# Capture number in a closed circular cell: from adatom densities to a hop barrier

**The result.** An absorbing circular island that covers the fraction $\theta$ of a closed circular cell has the capture number

$$\sigma=\frac{4\pi(1-\theta)}{g(\theta)},\qquad g(\theta)=-\ln\theta-\tfrac12(1-\theta)(3-\theta),\tag{1}$$

provided the adatom density is steady and is averaged over the whole cell, island included.

**The readings.** Fe is deposited on Fe(001) in five runs at different temperatures, each at the flux $F$ = 0.010 monolayers per second. When the islands cover the fraction $\theta$ = 0.050 of the surface, and with the beam still on, the island density $N$ and the mean adatom density $\bar n$ are recorded. Both are numbers per adsorption site of the whole surface. The readings are made for this exercise and rounded as data are, so what is inferred from them belongs to the model and is no measured property of iron.

| Run | $T$ (K) | $N$ | $\bar n$ |
|---|---|---|---|
| 1 | 330 | 9.7 × 10⁻⁴ | 9.2 × 10⁻⁶ |
| 2 | 360 | 6.2 × 10⁻⁴ | 4.5 × 10⁻⁶ |
| 3 | 390 | 4.3 × 10⁻⁴ | 1.8 × 10⁻⁶ |
| 4 | 420 | 3.1 × 10⁻⁴ | 1.1 × 10⁻⁶ |
| 5 | 450 | 2.4 × 10⁻⁴ | 5.6 × 10⁻⁷ |

The errors are Gaussian in the logarithms of the readings, and a quoted percentage is the standard deviation of the logarithm. Each $N$ has an error $s_N$ of 5 percent and each $\bar n$ an error $s_n$ of 8 percent, independent from reading to reading. The flux has a calibration error $s_F$ of 10 percent and the coverage a calibration error $s_\theta$ of 6 percent. These two are independent of each other and of the rest, but each is the same in all five runs. The temperatures are taken as free of error.

**The problem.** Find the diffusion coefficient in each run, and from these the barrier and attempt frequency of an adatom hop, with their errors. Then decide whether the readings show that the island edge is absorbing.

## Notes on the words of the result

**1. "Circular cell."** The surface is modelled as a square net of adsorption sites whose spacing is the unit of length. A site then has unit area, a number per site is a number per area, and the diffusion coefficient $D$ has the unit $\mathrm{s^{-1}}$. The islands are taken to be equal, immobile discs of radius $r$, one atom high. The area $1/N$ that belongs to each is replaced by a concentric disc of radius $R$, so that

$$\pi R^2=\frac1N,\qquad \theta=\frac{r^2}{R^2}.\tag{2}$$

The readings thus fix both radii. From run 1 to run 5, $R$ grows from 18.1 to 36.4 spacings and $r$ from 4.05 to 8.14 spacings. Since $N$ is read off the surface, no law of nucleation is needed.

**2. "Closed."** All cells are alike, so there is no net flow of adatoms from one to the next. On the circular rim this becomes the condition $n'(R)=0$, where $n(\rho)$ is the adatom density at distance $\rho$ from the centre. We further assume that adatoms neither desorb nor meet to form new islands. Atoms that land on top of the island join it without visiting the terrace.

The mean number of adatoms in a cell is $\bar n/N$, which is at most 0.0095 in these runs. The field $n(\rho)$ is therefore to be understood as an average over many equivalent cells. It is treated as continuous, and its diffusion as isotropic with constant $D$.

**3. "Absorbing."** An adatom that reaches the edge stays there, which is expressed by $n(r)=0$. With the edge held fixed, the steady density on the terrace obeys

$$\frac{D}{\rho}\frac{d}{d\rho}\left(\rho\frac{dn}{d\rho}\right)+F=0,\qquad r<\rho<R.\tag{3}$$

One integration, starting from the rim where the slope vanishes, gives

$$\frac{dn}{d\rho}=\frac{F}{2D}\left(\frac{R^2}{\rho}-\rho\right).\tag{4}$$

A second, starting from the edge where the density vanishes, gives

$$n(\rho)=\frac{FR^2}{4D}\left[\ln\frac{u}{\theta}-(u-\theta)\right],\qquad u=\frac{\rho^2}{R^2}.\tag{5}$$

The slope (4) is positive inside the rim, so the density rises from zero at the edge to its largest value

$$n(R)=\frac{FR^2}{4D}\,p(\theta),\qquad p(\theta)=-\ln\theta-1+\theta.\tag{6}$$

**4. "Capture number."** Let $J$ be the number of atoms per second that reach the edge from the terrace. The capture number is the pure number defined by $J=\sigma D\bar n$, and atoms landing on the island are not counted in it. From (4),

$$J=2\pi rD\,n'(r)=\pi F(R^2-r^2)=\frac{F(1-\theta)}{N}.\tag{7}$$

This is the deposition rate on the terrace, as conservation of atoms in a closed cell demands. It does not contain $D$: at given $N$, the growth rate of the island says nothing about the mobility of the adatoms. Slower adatoms deliver the same current by building up a higher density, which is why the problem needs $\bar n$ among its readings.

**5. "Averaged over the whole cell."** The adatom density counts as zero on the island, and its integral is divided by the full area $\pi R^2$. Since $2\pi\rho\,d\rho=\pi R^2du$,

$$\bar n=\frac{FR^2}{4D}\int_\theta^1\left[\ln\frac{u}{\theta}-(u-\theta)\right]du .$$

The logarithm integrates to $-\ln\theta-(1-\theta)$, and $u-\theta$ integrates to $\tfrac12(1-\theta)^2$. Their difference is $g(\theta)$, because $(1-\theta)+\tfrac12(1-\theta)^2=\tfrac12(1-\theta)(3-\theta)$. With (2),

$$\bar n=\frac{FR^2}{4D}\,g(\theta)=\frac{F\,g(\theta)}{4\pi ND}.\tag{8}$$

Dividing (7) by $D\bar n$ cancels $F$, $D$ and $N$ and leaves (1). At the coverage of the readings, $g$ = 1.594 and $\sigma$ = 7.49. The value is the same in all five runs, although the islands differ in size.

**6. The sign of the denominator, and its logarithm.** The function $g$ is a difference of two positive terms, and its derivative settles its sign:

$$g'(\theta)=-\frac1\theta+2-\theta=-\frac{(1-\theta)^2}{\theta}.\tag{9}$$

Since $g(1)=0$ and $g'$ is negative, $g$ and $\sigma$ are positive for $0<\theta<1$. Multiplied out, $g=-\ln\theta-\tfrac32+2\theta-\tfrac12\theta^2$. For $\theta\to0$ the capture number therefore approaches $4\pi/(-\ln\theta-\tfrac32)$, which itself tends to zero. An island of fixed radius has no limiting nonzero capture number as its neighbours recede: in this model $\sigma$ belongs to the island and its cell together.

**7. "Steady," although the island grows.** Holding the edge fixed requires the density to settle faster than the coverage changes, and the readings allow this to be checked before $D$ is known. A deviation from (5) obeys the diffusion equation without source and with the same boundary conditions. It is a sum of decaying modes. By Sturm–Liouville theory the slowest mode $\phi$ has one sign, taken as positive, and it satisfies $D\nabla^2\phi=-\phi/t_1$, where $t_1$ is its decay time.

Multiply (3) by $\phi$, integrate over the terrace and move the Laplacian onto $\phi$ by Green's identity. The boundary terms vanish, since both functions are zero at $r$ and flat at $R$. What remains is

$$t_1=\frac{\int n\,\phi\;d^2\rho}{F\int\phi\;d^2\rho}\le\frac{n(R)}{F}.\tag{10}$$

In the steady state the island takes up all that falls on its cell, so $d\theta/dt=F$ and the coverage changes on the time scale $\theta/F$. By (6), (8) and (10), the ratio of $t_1$ to this time is at most $p\,\bar n/(g\theta)$. The bound is 2.4 × 10⁻⁴ in run 1 and smaller in the other runs, so the readings are consistent with the steady premise.

## Notes on the inversion

**8. One run gives one diffusion coefficient.** Solving (8) for $D$ gives

$$D=\frac{F(1-\theta)}{\sigma N\bar n}=\frac{F\,g(\theta)}{4\pi N\bar n}.\tag{11}$$

Everything on the right is a reading, so the solution is unique. To connect it with hops, let an adatom jump to each of its four neighbouring sites at the rate $\Gamma=\nu e^{-E/k_BT}$, with a barrier $E$ and an attempt frequency $\nu$ that do not depend on temperature. Its mean square displacement after a time $t$ is $4\Gamma t$, and in two dimensions this equals $4Dt$. Hence $D=\Gamma$. In this convention $\nu$ refers to one direction, and the prefactor of the total hop rate is $4\nu$.

**9. Five runs give two parameters.** Put $x_i=1/k_BT_i$, $y_i=\ln(D_i\cdot1\,\mathrm s)$ and $A=\ln(\nu\cdot1\,\mathrm s)$. The model is the straight line $y=A-Ex$. All $m=5$ points have the same independent error, so we minimise the unweighted sum of the squared residuals $e_i=y_i-A+Ex_i$. With $\bar x$ and $\bar y$ the means over the runs, setting both derivatives to zero gives

$$E=\sum_i w_iy_i,\qquad A=\bar y+E\bar x,\tag{12}$$

$$w_i=-\frac{x_i-\bar x}{S},\qquad S=\sum_i(x_i-\bar x)^2 .$$

For these temperatures $\bar x$ = 30.11 $\mathrm{eV^{-1}}$ and $S$ = 55.0 $\mathrm{eV^{-2}}$.

| Run | $x_i$ ($\mathrm{eV^{-1}}$) | $D_i$ ($\mathrm{s^{-1}}$) | $w_i$ (eV) | $e_i$ |
|---|---|---|---|---|
| 1 | 35.17 | 1.42 × 10⁵ | -0.0918 | 0.052 |
| 2 | 32.23 | 4.55 × 10⁵ | -0.0385 | -0.100 |
| 3 | 29.76 | 1.64 × 10⁶ | 0.0065 | 0.070 |
| 4 | 27.63 | 3.72 × 10⁶ | 0.0452 | -0.063 |
| 5 | 25.79 | 9.44 × 10⁶ | 0.0786 | 0.042 |

The fit gives $E$ = 0.448 eV and $\nu$ = 9.5 × 10¹¹ $\mathrm{s^{-1}}$. The weights obey $\sum w_i=0$ and $\sum w_i^2=1/S$, and the coldest and hottest runs have those of largest magnitude.

## Notes on the errors

**10. How an error in the coverage enters.** Let $\delta$ denote the error of a quantity. The logarithm of (11) is linear in $\ln F$, $\ln N$ and $\ln\bar n$. The coverage enters through $g$, and to first order in its error (9) gives

$$\delta\ln D=\delta\ln F-\delta\ln N-\delta\ln\bar n-\gamma\,\delta\ln\theta,\tag{13}$$

$$\gamma=-\frac{d\ln g}{d\ln\theta}=\frac{(1-\theta)^2}{g(\theta)}.$$

Here $\gamma$ = 0.566, so a relative error in the coverage reaches $D$ reduced in size and reversed in sign. For the capture number itself, (1) gives

$$\frac{d\ln\sigma}{d\ln\theta}=\gamma-\frac{\theta}{1-\theta},$$

which is 0.513, so that $\sigma$ = 7.49 ± 0.23. Both $\sigma$ and the factor $1-\theta$ in (11) derive from the same reading, and (13) already contains their combined effect.

**11. Two kinds of error.** Split (13) as $\delta y_i=\eta_i+\xi$. The part $\eta_i=-\delta\ln N_i-\delta\ln\bar n_i$ is drawn anew in each run, while $\xi=\delta\ln F-\gamma\,\delta\ln\theta$ is shared by all runs. Their variances are

$$s^2=s_N^2+s_n^2,\qquad c^2=s_F^2+\gamma^2s_\theta^2,\tag{14}$$

with $s$ = 9.43 percent and $c$ = 10.6 percent. A single $D_i$ has the error $\sqrt{s^2+c^2}$, or 14 percent. Inserting the split into (12) and using $\sum w_i=0$ gives

$$\delta E=\sum_i w_i\eta_i,\qquad \delta A=\xi+\sum_i\left(\frac1m+\bar xw_i\right)\eta_i .$$

The shared error has dropped out of the barrier, because it moves all points by the same amount and leaves the slope alone. Squaring and averaging over the independent errors yields

$$s_E^2=\frac{s^2}{S},\qquad s_A^2=c^2+s^2\left(\frac1m+\frac{\bar x^2}{S}\right),\qquad \operatorname{cov}(A,E)=\frac{\bar x\,s^2}{S}.\tag{15}$$

The inferred parameters, with one standard deviation, are thus

- $E$ = 0.448 ± 0.013 eV;
- $A$ = 27.58 ± 0.40, that is, $\nu$ = 9.5 × 10¹¹ $\mathrm{s^{-1}}$ within a factor of 1.5.

The adatom readings supply 72 percent of the variance of $E$, and the island densities supply the rest. A better flux calibration would not change $s_E$, whereas a wider spread of inverse temperatures would lower it through $S$.

**12. What the residuals test.** For independent Gaussian errors, $\chi^2=\sum e_i^2/s^2$ has $m-2=3$ degrees of freedom, hence mean 3 and standard deviation $\sqrt6$. The table gives $\chi^2$ = 2.62, within one standard deviation of that mean. The divisor is $s^2$ and not $s^2+c^2$, because $\xi$ is absorbed in $A$ and leaves every residual unchanged. For the same reason a good fit is no evidence that flux and coverage were well calibrated.

**13. The two parameters are correlated.** By (15) the correlation coefficient of $A$ and $E$ is $\bar x\,s_E/s_A$ = 0.96. A barrier that comes out too high tends to come with a prefactor that is too high, and the two errors partly cancel in $D$. At any inverse temperature $x$, the variance of $A-Ex$ is

$$s_A^2-2x\operatorname{cov}(A,E)+x^2s_E^2=c^2+s^2\left[\frac1m+\frac{(x-\bar x)^2}{S}\right].\tag{16}$$

It is smallest at $x=\bar x$, that is, at 385 K, where the error of the fitted $D$ is 11 percent. No number of further runs at this coverage and with the same calibrations brings it below $c$. Carried to 300 K, the model predicts $D$ = 2.8 × 10⁴ $\mathrm{s^{-1}}$, with a standard deviation of 0.16 in $\ln D$. Omitting the covariance term from (16) would give 0.63, more than three times as much.

**14. If the coverage is taken from the dose.** Suppose that $\theta$ is not read off the surface but set equal to $Ft$, with a deposition time $t$ that is free of error. Then $\delta\ln\theta=\delta\ln F$, and the two terms of $\xi$ have to be combined before they are squared:

$$\xi=(1-\gamma)\,\delta\ln F .$$

The shared error becomes 4.3 percent, less than the error of the flux itself. An overestimated flux raises the numerator of (11), but it also makes the islands seem larger, which lowers $g$. The barrier and its error stay as they were.

**15. If the wrong capture number is used.** Averaging over the terrace alone gives the density $\bar n/(1-\theta)$ and hence the capture number $(1-\theta)\sigma$. Counting the atoms that land on the island raises $J$ to $F/N$ and gives $\sigma/(1-\theta)$. Either convention returns the same $D$ when it is used with its own density and current. If some other value $\tilde\sigma$ is put into the first form of (11) with nothing else changed, $D$ is multiplied by $\sigma/\tilde\sigma$:

| Choice of $\tilde\sigma$ | Value | Factor on $D$ and $\nu$ |
|---|---|---|
| terrace average, $(1-\theta)\sigma$ | 7.11 | 1.05 |
| direct hits included, $\sigma/(1-\theta)$ | 7.88 | 0.950 |
| small-coverage form, $4\pi/(-\ln\theta-\tfrac32)$ | 8.40 | 0.891 |
| logarithm alone, $4\pi/(-\ln\theta)$ | 4.19 | 1.78 |

Because all runs share one coverage, each of these factors acts like $\xi$. It changes $\nu$ and leaves both $E$ and $\chi^2$ untouched, so the fit cannot expose the mistake.

The factor $\sigma/\tilde\sigma$ on $D$ depends on the coverage, as is seen when (1) and the last two choices of the table are plotted against $\theta$, with the coverage of the readings, $\theta$ = 0.050, marked. The small-coverage form lies above (1) and merges with it as $\theta$ falls. The logarithm alone lies below (1) throughout, and even at $\theta$ = 0.001 it would make $D$ too large by a factor of 1.28.

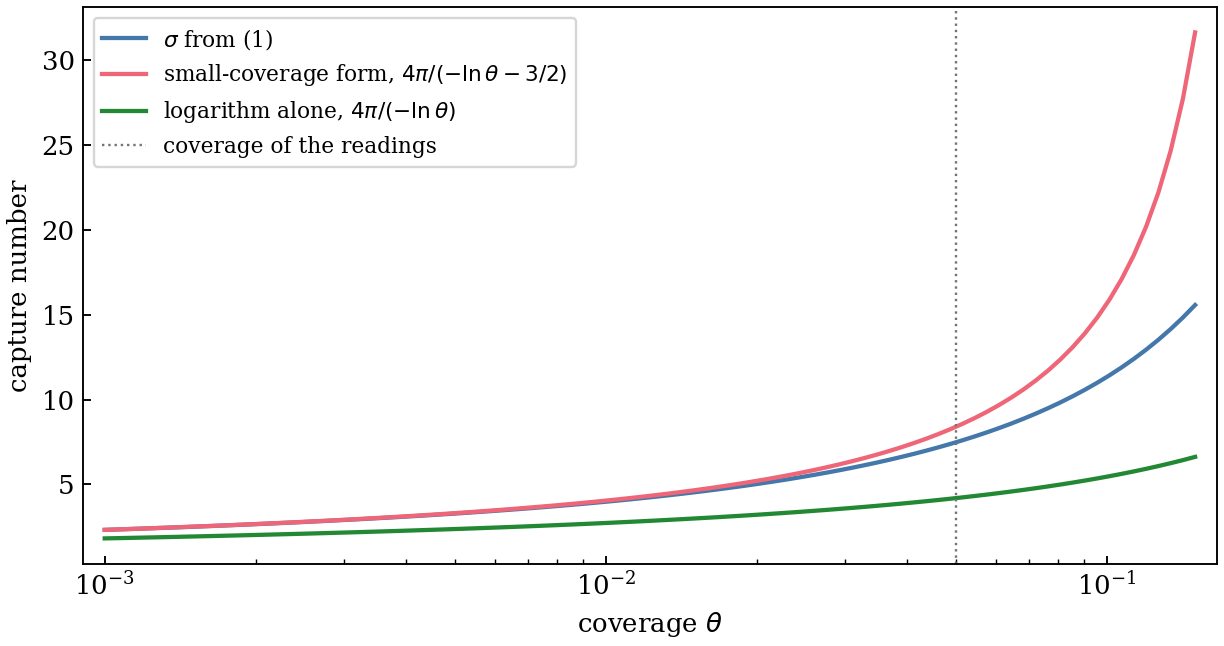

**16. Whether the edge is absorbing.** Let the edge take up atoms at a finite rate, $D\,n'(r)=k\,n(r)$, with a kinetic coefficient $k$. In terms of the attachment length $\ell=D/k$ the condition reads $n(r)=\ell\,n'(r)$, and $\ell=0$ is the absorbing edge. The slope (4) and the current (7) followed from the rim condition and still hold. The profile (5) is therefore raised on the whole terrace by the constant

$$n(r)=\frac{FR^2}{4D}\,\frac{2\ell(1-\theta)}{r}.$$

The cell average rises by $(1-\theta)\,n(r)$, which replaces $g$ in (8) by $g+2(1-\theta)^2\ell/r$. The same readings then imply

$$D_\ell=D\left(1+\frac{2\gamma\ell}{r}\right),\tag{17}$$

where $D$ is the value from (11). Within this family of models, (11) is thus a lower bound on the diffusion coefficient.

Since $r$ differs between runs, the factor in (17) is not a shared one, and by (12) it changes the barrier by $\sum w_i\ln(1+2\gamma\ell/r_i)$. Take an assumed attachment length of 1 lattice spacing at all temperatures. The factor is then 1.28 in run 1 and 1.14 in run 5, and the barrier falls by 0.012 eV, about one standard deviation. The new fit has $\chi^2$ = 2.77, which differs from that of note 12 by less than 1. The readings do not tell this edge from an absorbing one, so the values and errors in note 11 hold on the premise $\ell=0$.

A reading of the density $n(r)$ at the edge would remove that premise. Subtracting $(1-\theta)\,n(r)$ from $\bar n$ restores the average (8) of the absorbing profile, and for every $\ell\ge0$

$$D=\frac{F\,g(\theta)}{4\pi N\,[\bar n-(1-\theta)\,n(r)]}.$$